\textbf{Student.} A stronger polarisation field pulls the electron and the hole towards opposite faces of a quantum well. Why should that not lower the peak efficiency of the well?

\textbf{Lecturer.} The efficiency is a ratio of rates, so a factor common to all the rates cancels from it and survives in the current. We shall derive this from four premises.

First, a single well is in a steady state and holds equal sheet densities $N$ of electrons and holes. Second, all the injected current recombines in that well. Third, the recombination rate per unit area is
\begin{equation}
R = AN + BN^2 + CN^3 ,
\label{eq:rate}
\end{equation}
where the three terms describe trap-assisted, radiative and Auger recombination, and the coefficients are positive and independent of $N$. Since $N$ is a sheet density, $A$, $B$ and $C$ have the units $\mathrm{s^{-1}}$, $\mathrm{cm^2\,s^{-1}}$ and $\mathrm{cm^4\,s^{-1}}$. Fourth, a change of the polarisation field at fixed temperature and well width multiplies the three coefficients by one positive number $g$:
\begin{equation}
A' = gA, \qquad B' = gB, \qquad C' = gC .
\label{eq:premise}
\end{equation}
A prime marks a quantity of the changed well throughout. With $q$ the elementary charge, the first three premises give the current density and the internal efficiency, the fraction of recombination events that yield a photon:
\begin{equation}
J = qR, \qquad \eta = \frac{BN^2}{R} = \frac{BN}{A + BN + CN^2} .
\label{eq:def}
\end{equation}

\textbf{Student.} The fourth premise does not mention wave functions. How does the field get into the coefficients?

\textbf{Lecturer.} For $B$ we can derive it. Take independent carriers in one electron subband and one hole subband. Each state is the product of a cell-periodic function, a plane wave with wave vector $\mathbf{k}$ in the plane of the well, and a real normalised envelope $\psi_e(z)$ or $\psi_h(z)$ along the growth direction. Let the last two factors vary slowly over a unit cell, so that an integral splits into a cell integral and an envelope integral.

The momentum operator in the optical matrix element acts either on the slow factors or on the cell function. The first contribution contains the scalar product of the conduction and valence cell functions, which vanishes by orthogonality. The second is
\begin{equation}
M = p_{cv}\,\delta_{\mathbf{k}_c,\mathbf{k}_v} \int \psi_e(z)\,\psi_h(z)\,dz ,
\end{equation}
where $p_{cv}$ is the momentum matrix element between the cell functions. By Fermi's golden rule the emission rate is a sum over $\mathbf{k}$ of $|M|^2$, times an optical prefactor, times the electron and hole occupations. We take Boltzmann occupations, each proportional to $N$, so the sum is proportional to $N^2$. We also hold $p_{cv}$, the in-plane masses and the optical prefactor fixed when the field changes. Then
\begin{equation}
B = B_0\,\Gamma, \qquad \Gamma = \left( \int \psi_e\,\psi_h\,dz \right)^{2} ,
\label{eq:overlap}
\end{equation}
with $B_0$ independent of the field. The Cauchy--Schwarz inequality gives $\Gamma \le 1$, with equality for identical envelopes.

\textbf{Student.} That argument concerns photons. What makes traps and Auger processes follow the same overlap?

\textbf{Lecturer.} For them it is a hypothesis, namely
\begin{equation}
A = A_0\,\Gamma, \qquad C = C_0\,\Gamma ,
\label{eq:hyp}
\end{equation}
with $A_0$ and $C_0$ independent of the field. Equations \eqref{eq:overlap} and \eqref{eq:hyp} together give the fourth premise, with $g = \Gamma'/\Gamma$. The result is conditional on that premise, and we shall also work out what unequal factors do.

We start by locating the peak. The quotient rule applied to \eqref{eq:def} gives
\begin{equation}
\frac{d\eta}{dN}
= \frac{B(A + BN + CN^2) - BN(B + 2CN)}{(A + BN + CN^2)^2}
= \frac{B\,(A - CN^2)}{(A + BN + CN^2)^2} .
\end{equation}
The derivative is positive for $CN^2 < A$ and negative for $CN^2 > A$, so there is a single maximum. Its density, and a dimensionless combination of the coefficients that we shall need, are
\begin{equation}
N_* = \sqrt{\frac{A}{C}}, \qquad Q = \frac{B}{\sqrt{AC}} .
\label{eq:NQ}
\end{equation}
These definitions imply $CN_*^2 = A$ and $BN_* = QA$. In terms of the reduced density $u = N/N_*$, equation \eqref{eq:rate} therefore becomes
\begin{equation}
R = AN_*\,(u + Qu^2 + u^3) .
\label{eq:reduced}
\end{equation}
The middle term is the radiative one. Dividing it by the sum, and setting $u = 1$ for the peak, we obtain
\begin{equation}
\eta = \frac{Q}{Q + u + 1/u}, \qquad \eta_* = \frac{Q}{Q + 2} .
\label{eq:eta}
\end{equation}
The fall of $\eta$ for $u > 1$ is what we call droop. We define its onset as the current density at the peak, which by \eqref{eq:reduced} is
\begin{equation}
J_* = qAN_*\,(Q + 2) = q\,\frac{A}{C}\left( B + 2\sqrt{AC} \right) .
\label{eq:Jpeak}
\end{equation}

\textbf{Student.} But I control the current, and your efficiency is a function of the density. Getting from one to the other means solving a cubic. Could that not distort the curve?

\textbf{Lecturer.} We need to know that the cubic has one positive solution, and on which parameters that solution depends. Divide $J = qR$ by \eqref{eq:Jpeak}:
\begin{equation}
\frac{J}{J_*} = j(u), \qquad j(u) = \frac{u\,(1 + Qu + u^2)}{Q + 2} .
\label{eq:j}
\end{equation}
The derivative of $j$ is $(1 + 2Qu + 3u^2)/(Q+2)$, which is positive for $u \ge 0$, and $j$ runs from zero to infinity. Each current thus corresponds to one density, $u = j^{-1}(J/J_*)$, and the inverse function contains no parameter except $Q$. The efficiency as a function of current is
\begin{equation}
\eta(J) = \frac{Q}{Q + j^{-1}(J/J_*) + 1/j^{-1}(J/J_*)} .
\label{eq:curve}
\end{equation}
The number $Q$ fixes the height and shape of the curve, and $J_*$ fixes the scale of its current axis.

Now insert the fourth premise in \eqref{eq:NQ} and \eqref{eq:Jpeak}:
\begin{equation}
N_*' = \sqrt{\frac{gA}{gC}} = N_*, \qquad
Q' = \frac{gB}{\sqrt{g^2AC}} = Q, \qquad
J_*' = q\,(gA)\,N_*\,(Q + 2) = gJ_* .
\end{equation}
Because $Q$ is unchanged, so are $\eta_*$ and the function $j$. In \eqref{eq:curve} the one change is that $J/J_*$ becomes $J/(gJ_*)$. Hence
\begin{equation}
\eta_*' = \eta_*, \qquad N_*' = N_*, \qquad J_*' = gJ_*, \qquad \eta'(J) = \eta(J/g) .
\label{eq:result}
\end{equation}
This is the overlap scaling of the droop onset. The peak efficiency and its carrier density stay fixed, and every point of the curve moves to $g$ times its former current. On a logarithmic current axis the curve is translated rigidly by $\ln g$; on a linear axis it is stretched or compressed. A smaller overlap means $g < 1$ and an earlier onset.

\textbf{Student.} Suppose I define the onset differently, as the current at which the efficiency has dropped to a fraction $r$ of its peak value. Do I get another factor?

\textbf{Lecturer.} You get the same one. For $0 < r < 1$, setting $\eta = r\eta_*$ in \eqref{eq:eta} gives $u + 1/u = 2w$, where $w$ is defined below and exceeds 1. The larger root of this quadratic lies on the droop side:
\begin{equation}
w = \frac{1}{2}\left( \frac{Q + 2}{r} - Q \right), \qquad
u_r = w + \sqrt{w^2 - 1}, \qquad
J_r = J_*\,j(u_r) .
\label{eq:Jr}
\end{equation}
The root is fixed by $Q$ and $r$, neither of which changes, so $J_r' = gJ_r$.

\textbf{Student.} If the peak efficiency is untouched, has the well lost anything?

\textbf{Lecturer.} For $g < 1$ it has lost light output at the peak. The number of photons generated there per unit area and time is $BN_*^2$, and this is multiplied by $g$.

\textbf{Student.} Then is the well with the smaller overlap the less efficient one at every current?

\textbf{Lecturer.} No, the two curves cross. Drive both wells at the same $J$, with $g < 1$. By \eqref{eq:j} their reduced densities obey $j(u) = g\,j(u')$, and since $j$ increases, $u' > u$. The denominators in \eqref{eq:eta} differ by
\begin{equation}
\left( u' + \frac{1}{u'} \right) - \left( u + \frac{1}{u} \right)
= (u' - u)\left( 1 - \frac{1}{uu'} \right) .
\end{equation}
So the changed well is the more efficient one when $uu' < 1$ and the less efficient one when $uu' > 1$. Both densities rise steadily from zero without bound as $J$ rises, so their product passes through 1 once. At that point $u' = 1/u$. From \eqref{eq:j} we have $j(1/u) = j(u)/u^4$, and the condition of equal currents reduces to $u^4 = g$. Inserting $u = g^{1/4}$ in \eqref{eq:j} and \eqref{eq:eta} gives the crossing:
\begin{equation}
J_\times = J_*\,\sqrt{g}\;\frac{Q + g^{1/4} + g^{-1/4}}{Q + 2}, \qquad
\eta_\times = \frac{Q}{Q + g^{1/4} + g^{-1/4}} .
\label{eq:cross}
\end{equation}
At a given current the slower well holds more carriers. That reduces the share of the traps, $1/(1 + Qu + u^2)$, and raises the share of Auger recombination, $u^2/(1 + Qu + u^2)$. The first change outweighs the second below $J_\times$, and the second outweighs the first above it.

\textbf{Student.} All of this rests on one common factor. What happens if the three coefficients respond differently?

\textbf{Lecturer.} Give them separate positive factors $g_A$, $g_B$ and $g_C$. Equation \eqref{eq:NQ} yields
\begin{equation}
\frac{N_*'}{N_*} = \sqrt{\frac{g_A}{g_C}}, \qquad
\frac{Q'}{Q} = \frac{g_B}{\sqrt{g_A\,g_C}} .
\end{equation}
An unchanged peak density requires $g_A = g_C$. Since $\eta_*$ increases strictly with $Q$, an unchanged peak efficiency then requires $g_B = g_A$. The common factor is therefore necessary as well as sufficient for both to stay fixed. Your opening question corresponds to $g_A = g_C = 1$ and $g_B < 1$, for which
\begin{equation}
\eta_*' = \frac{g_B\,Q}{g_B\,Q + 2} < \eta_* .
\label{eq:Bonly}
\end{equation}

\textbf{Student.} So if I find two efficiency curves that are rigid translations of each other on a logarithmic current axis, have I proved the fourth premise?

\textbf{Lecturer.} You have not, because the curve \eqref{eq:curve} contains two parameters and there are three coefficients. For any positive $s$, choose $g_A = gs$, $g_B = gs^2$ and $g_C = gs^3$. Then $Q' = Q$ and $N_*' = N_*/s$. The product $AN_*$ is multiplied by $g$, so \eqref{eq:Jpeak} gives $J_*' = gJ_*$ once more. The translation is the same for every $s$. To establish $s = 1$ you need a further piece of information, such as the carrier density at the peak.

\textbf{Student.} What if the injected carriers screen the field, so that the factor itself depends on the density?

\textbf{Lecturer.} Replace $g$ in \eqref{eq:premise} by a positive function $g(N)$, still common to the three channels. It cancels from the efficiency in \eqref{eq:def} at each $N$, so $\eta_*$ and $N_*$ keep their values. The current at each $N$ is multiplied by $g(N)$. Provided that the new current still increases with $N$, the peak lies at $g(N_*)\,J_*$, and each point of the curve moves along the logarithmic axis by its own amount $\ln g(N)$. The rigid translation in \eqref{eq:result} is the case of constant $g$.

\textbf{Student.} How large is $g$ when I change the barrier composition of an ultraviolet well?

\textbf{Lecturer.} Take a model GaN well of width $L$ between thick $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{N}$ barriers, grown along the $c$ axis. The step in total polarisation, spontaneous plus piezoelectric, puts bound sheet charges $+\sigma$ at $z = 0$ and $-\sigma$ at $z = L$. We assume $\sigma = \sigma_1 x$ with an assumed constant $\sigma_1$. In the model the barriers are free of field, and the bound charges are the sole source of the field in the well, so $g$ does not depend on $N$. Gauss's law gives a field along $+z$ of strength
\begin{equation}
F = \frac{\sigma_1 x}{\varepsilon_r\,\varepsilon_0} ,
\label{eq:field}
\end{equation}
where $\varepsilon_r$ is the static dielectric constant of the well along $c$. We treat both interfaces as impenetrable walls, so the composition enters through $F$ alone.

The potential energy of the electron is $qFz$, and that of the hole is $-qFz = qF(L - z) - qFL$. Set the constant $-qFL$ aside, put $\xi = z/L$, and measure the energy of each carrier in units of $\hbar^2/(2m_iL^2)$, where $m_i$ is its effective mass along $z$ and $i = e, h$. The envelope equations become
\begin{equation}
-\frac{d^2\psi_e}{d\xi^2} + \beta_e\,\xi\,\psi_e = \kappa_e\,\psi_e, \qquad
-\frac{d^2\psi_h}{d\xi^2} + \beta_h\,(1 - \xi)\,\psi_h = \kappa_h\,\psi_h, \qquad
\beta_i = \frac{2m_i\,qFL^3}{\hbar^2} ,
\end{equation}
with both envelopes vanishing at $\xi = 0$ and $\xi = 1$.

Expand them in the orthonormal functions $\sqrt{2}\,\sin n\pi\xi$, with $n = 1, 2, \dots$ To find the matrix $X$ of the coordinate $\xi$, use $2\sin m\pi\xi\,\sin n\pi\xi = \cos(m-n)\pi\xi - \cos(m+n)\pi\xi$. Integration by parts gives $\int_0^1 \xi\cos \ell\pi\xi\,d\xi = [(-1)^\ell - 1]/(\ell\pi)^2$ for a nonzero integer $\ell$, so
\begin{equation}
X_{nn} = \frac{1}{2}, \qquad
X_{mn} = -\frac{4mn\,[1 - (-1)^{m+n}]}{\pi^2\,(m^2 - n^2)^2} \quad (m \ne n) .
\end{equation}
The two Hamiltonian matrices are then
\begin{equation}
H^e_{mn} = n^2\pi^2\,\delta_{mn} + \beta_e\,X_{mn}, \qquad
H^h_{mn} = n^2\pi^2\,\delta_{mn} + \beta_h\,(\delta_{mn} - X_{mn}) .
\end{equation}
Their lowest eigenvalues are $\kappa_e$ and $\kappa_h$, with normalised eigenvectors $a^e_n$ and $a^h_n$. Orthonormality of the basis turns the overlap integral into a sum. Restoring the constant $-qFL$ and adding the band gap $E_g$ gives the photon energy $E_\gamma$ at the subband edge:
\begin{equation}
\Gamma = \Bigl( \sum_n a^e_n\,a^h_n \Bigr)^{2}, \qquad
E_\gamma = E_g + \frac{\hbar^2}{2L^2}\left( \frac{\kappa_e}{m_e} + \frac{\kappa_h}{m_h} \right) - qFL .
\label{eq:Gamma}
\end{equation}

\textbf{Student.} Which of the numbers belong to GaN, and which to the model?

\textbf{Lecturer.} Two are compiled values for GaN at $300$ K: $E_g = 3.44$ eV (Wing 2021) and $\varepsilon_r = 10.4$ (Ioffe Institute). The others are assumed parameters of the model. They are $L = 3$ nm, $\sigma_1 = 0.05\ \mathrm{C\,m^{-2}}$, and $m_e = 0.2\,m_0$ and $m_h = 1.5\,m_0$, with $m_0$ the free-electron mass. The assumed recombination coefficients at full overlap are $A_0 = 5 \times 10^{6}\ \mathrm{s^{-1}}$, $B_0 = 5 \times 10^{-5}\ \mathrm{cm^2\,s^{-1}}$ and $C_0 = 2 \times 10^{-17}\ \mathrm{cm^4\,s^{-1}}$. The results below are therefore the model's.

Since $\Gamma$ cancels from \eqref{eq:NQ}, every composition has
\begin{equation}
Q = 5, \qquad \eta_* = 0.714, \qquad N_* = 5.00 \times 10^{11}\ \mathrm{cm^{-2}} .
\end{equation}
Equation \eqref{eq:Jpeak} gives an onset of $J_* = \Gamma \times 2.80\ \mathrm{A\,cm^{-2}}$. We compare three compositions, keep twenty sine functions in \eqref{eq:Gamma}, and take the first well as the reference for $g$. The wavelength $\lambda$ is the vacuum wavelength corresponding to $E_\gamma$, the threshold $J_r$ follows from \eqref{eq:Jr} with $r = 0.9$, and the last two rows follow from \eqref{eq:curve}.

\begin{center}
\begin{tabular}{lccc}
\hline
Aluminium fraction $x$ & $0.2$ & $0.4$ & $0.6$ \\
\hline
$F$ ($\mathrm{MV\,cm^{-1}}$) & $1.09$ & $2.17$ & $3.26$ \\
$\lambda$ (nm) & $341$ & $349$ & $361$ \\
$\Gamma$ & $0.653$ & $0.350$ & $0.193$ \\
$g$ & $1$ & $0.537$ & $0.296$ \\
$J_*$ ($\mathrm{A\,cm^{-2}}$) & $1.83$ & $0.982$ & $0.541$ \\
$J_r$ ($\mathrm{A\,cm^{-2}}$) & $11.3$ & $6.04$ & $3.33$ \\
$\eta$ at $0.1\ \mathrm{A\,cm^{-2}}$ & $0.480$ & $0.568$ & $0.635$ \\
$\eta$ at $5\ \mathrm{A\,cm^{-2}}$ & $0.691$ & $0.656$ & $0.612$ \\
\hline
\end{tabular}
\end{center}

\textbf{Student.} All three wells emit in the ultraviolet, and the overlap falls as aluminium is added. Yet the efficiency rises with $x$ at the lower current and falls with $x$ at the higher one. Is that the crossing?

\textbf{Lecturer.} It is. For the first and third wells, \eqref{eq:cross} puts it at $J_\times = 1.01\ \mathrm{A\,cm^{-2}}$, between the two currents in the table, where both have $\eta_\times = 0.705$. Had the change from the first well to the third acted on $B$ alone, \eqref{eq:Bonly} would have lowered the peak efficiency to $0.425$. With the common factor, raising $x$ from $0.2$ to $0.6$ leaves the peak at $0.714$ and at the same carrier density, and multiplies every current on the curve by $g = 0.296$, so that the droop onset moves from $1.83$ to $0.541\ \mathrm{A\,cm^{-2}}$.

The current density $J$ runs along a logarithmic axis in the figure, which shows the efficiency \eqref{eq:curve} of the three wells at fixed $L = 3$ nm and $Q = 5$. Adding aluminium translates the curve rigidly towards lower currents, and its maximum stays at $\eta_* = 0.714$. The third well is therefore more efficient than the first below the marked current $J_\times$, and less efficient above it.

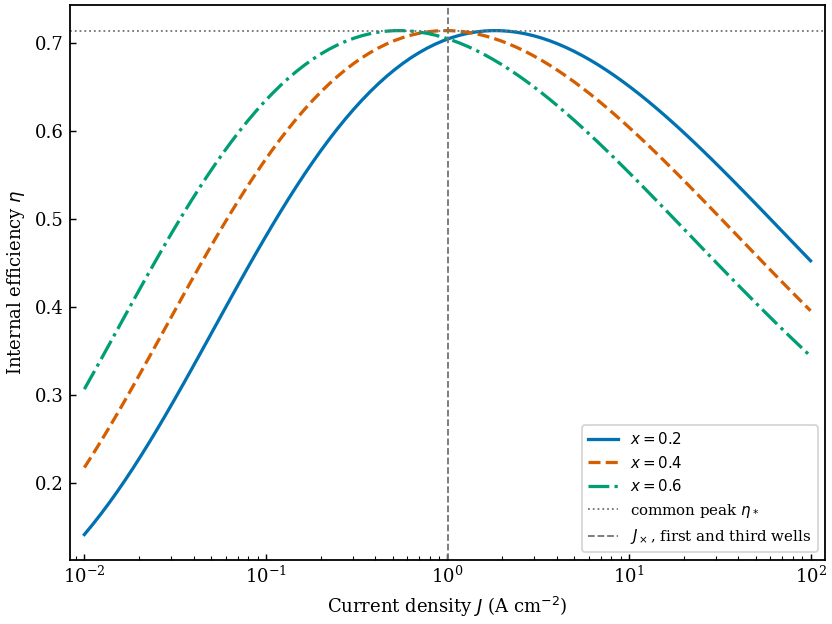

